\textbf{Problem.} A magnetic tunnel junction is measured in a quasi-static loop. At $t=0$ the current is zero and the free layer is in its initial state. The current $I$ then rises linearly, reaching the critical current $I_{c0}$ after $T_r=1$~s. With $i=I/I_{c0}$, the rate of leaving the initial state is
\begin{equation}
k(i)=\frac{1}{t_0}\,e^{-\Delta(1-i)^2},\qquad 0\le i\le 1 .
\label{rate}
\end{equation}
The thermal stability factor is $\Delta=60$. The model junction has an assumed attempt time $t_0=1$~ns and an assumed critical current $I_{c0}=0.2$~mA. Positive $I$ favours switching, and the temperature is constant. Find

(a) the median switching current;

(b) the interval of current between 10\,\% and 90\,\% of loops switched;

(c) the fraction of loops still unswitched at $I_1=0.1$~mA.

\textbf{Solution, as comments on each step.}

\paragraph{``Unswitched'' means ``not yet switched once''.}
Let $S(t)$ be the probability that no switching event has occurred up to time $t$. A later return to the initial state does not alter $S$, so no reverse rate enters. Surviving to $t+dt$ requires surviving to $t$ and then escaping an event of probability $k\,dt$:
\begin{equation}
S(t+dt)=S(t)\,[1-k\,dt]
\quad\Rightarrow\quad
\frac{d\ln S}{dt}=-k .
\end{equation}
Since $S(0)=1$, the exponent of $S$ is minus the time integral of the rate. The rate is taken to depend on the instantaneous current alone.

\paragraph{Where the ramp rate enters.}
The normalised ramp is $i=vt$, with $v=1/T_r=1~\mathrm{s^{-1}}$. Hence $dt=di/v$, and
\begin{equation}
S(i)=\exp\left[-\frac{1}{v t_0}\int_0^{i}e^{-\Delta(1-x)^2}dx\right].
\label{integral}
\end{equation}
The product $vt_0$ has units $\mathrm{s^{-1}}\times\mathrm{s}$, so the exponent is a pure number. The slope in amperes per second is $vI_{c0}$; putting it in place of $v$ here would leave a unit of current behind.

\paragraph{Why the complementary error function appears, and why twice.}
Put $u=\sqrt{\Delta}\,(1-x)$, so that $dx=-du/\sqrt{\Delta}$. The minus sign exchanges the limits:
\begin{equation}
\int_0^{i}e^{-\Delta(1-x)^2}dx
=\frac{1}{\sqrt{\Delta}}\int_{\sqrt{\Delta}(1-i)}^{\sqrt{\Delta}}e^{-u^2}du .
\end{equation}
With $\mathrm{erfc}(z)=(2/\sqrt{\pi})\int_z^\infty e^{-u^2}du$, this gives
\begin{equation}
S(i)=\exp\left\{-A\left[\mathrm{erfc}\left(\sqrt{\Delta}(1-i)\right)-\mathrm{erfc}\left(\sqrt{\Delta}\right)\right]\right\},
\quad
A=\frac{\sqrt{\pi}}{2vt_0\sqrt{\Delta}} .
\label{survival}
\end{equation}
The second term records that the ramp starts at $i=0$, and it makes $S(0)=1$. Dropping it amounts to extending the rate law and the ramp back to $i=-\infty$. Here that would add $7.2 \times 10^{-20}$ to the magnitude of the exponent.

\paragraph{The size of the prefactor.}
With units written out,
\begin{equation}
A=\frac{\sqrt{\pi}}{2\,(1~\mathrm{s^{-1}})(1~\mathrm{ns})\sqrt{60}}=1.14 \times 10^{8} .
\end{equation}

\paragraph{From probability back to current.}
Let a fraction $q$ of loops have switched, so $S=1-q$. Equation~\eqref{survival} becomes
\begin{equation}
\mathrm{erfc}(z_q)=\mathrm{erfc}\left(\sqrt{\Delta}\right)+\frac{1}{A}\ln\frac{1}{1-q},
\qquad
I_q=I_{c0}\left(1-\frac{z_q}{\sqrt{\Delta}}\right).
\label{quantile}
\end{equation}
A larger $q$ means a smaller $z_q$ and a larger current.

(a) For $q=1/2$, numerical solution gives $z_q=4.11$. The median switching current is 0.0938~mA, or 0.469 of $I_{c0}$.

(b) The two requested fractions give 0.0882~mA and 0.0976~mA. The interval is 0.00934~mA wide.

(c) At $I_1$, $i=0.500$, and equation~\eqref{survival} gives $S=0.713$\,\%.

\paragraph{The distribution is the slope of $S$, not $S$ itself.}
The probability density of the switching current is
\begin{equation}
p(I)=-\frac{dS}{dI}
=\frac{1}{I_{c0}\,vt_0}\,e^{-\Delta(1-i)^2}\,S(i).
\end{equation}
The factor $1/I_{c0}$ comes from $di/dI$ and supplies the unit. At the median, where $S=1/2$, the density is 113~$\mathrm{mA^{-1}}$.

\paragraph{A ramp lasting $T_r$ is not a pulse lasting $T_r$.}
For a constant current held for $T_r$, $S=e^{-kT_r}$. Setting $S=1/2$ gives
\begin{equation}
I_{\mathrm{pulse}}=I_{c0}\left[1-\sqrt{\frac{1}{\Delta}\ln\frac{T_r}{t_0\ln 2}}\,\right]
=0.0814~\mathrm{mA}.
\end{equation}
This lies below the ramp median. On the ramp, $k$ increases with time and the median is reached before $T_r$. The integrated rate $\ln 2$ is therefore smaller than $T_r$ times the rate at the median. A pulse of length $T_r$ at the median current would thus switch more than half of the trials, so its own median current must be lower.

Setting $S=1/2$ for the ramp and for the pulse picks one point on each of two curves, plotted here as the unswitched fraction against current for $T_r=1$~s, $\Delta=60$, $t_0=1$~ns and $I_{c0}=0.2$~mA. The pulse curve falls first and crosses one half at 0.0814~mA, while the ramp curve crosses it at 0.0938~mA.

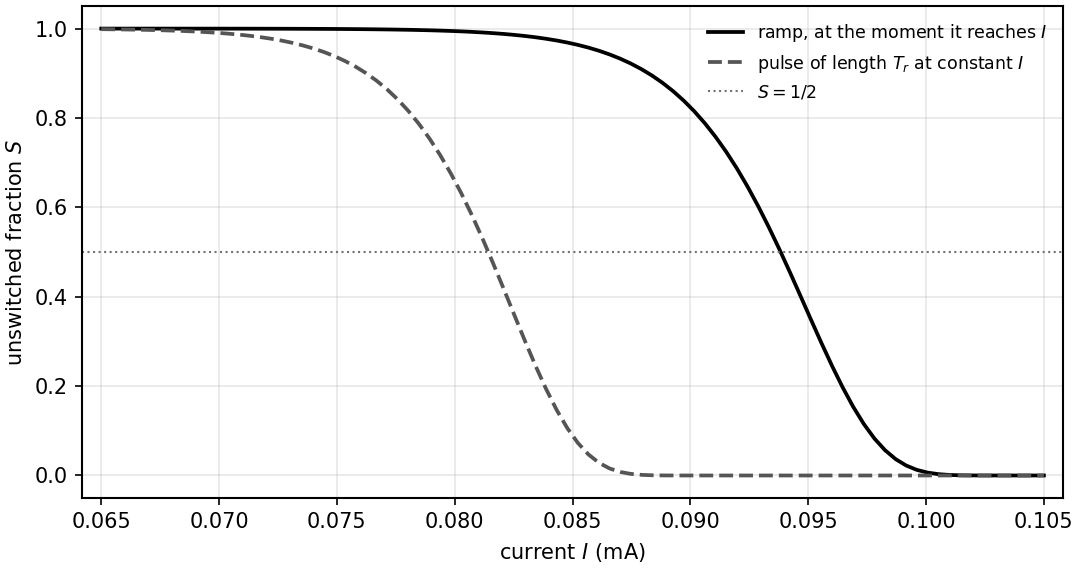

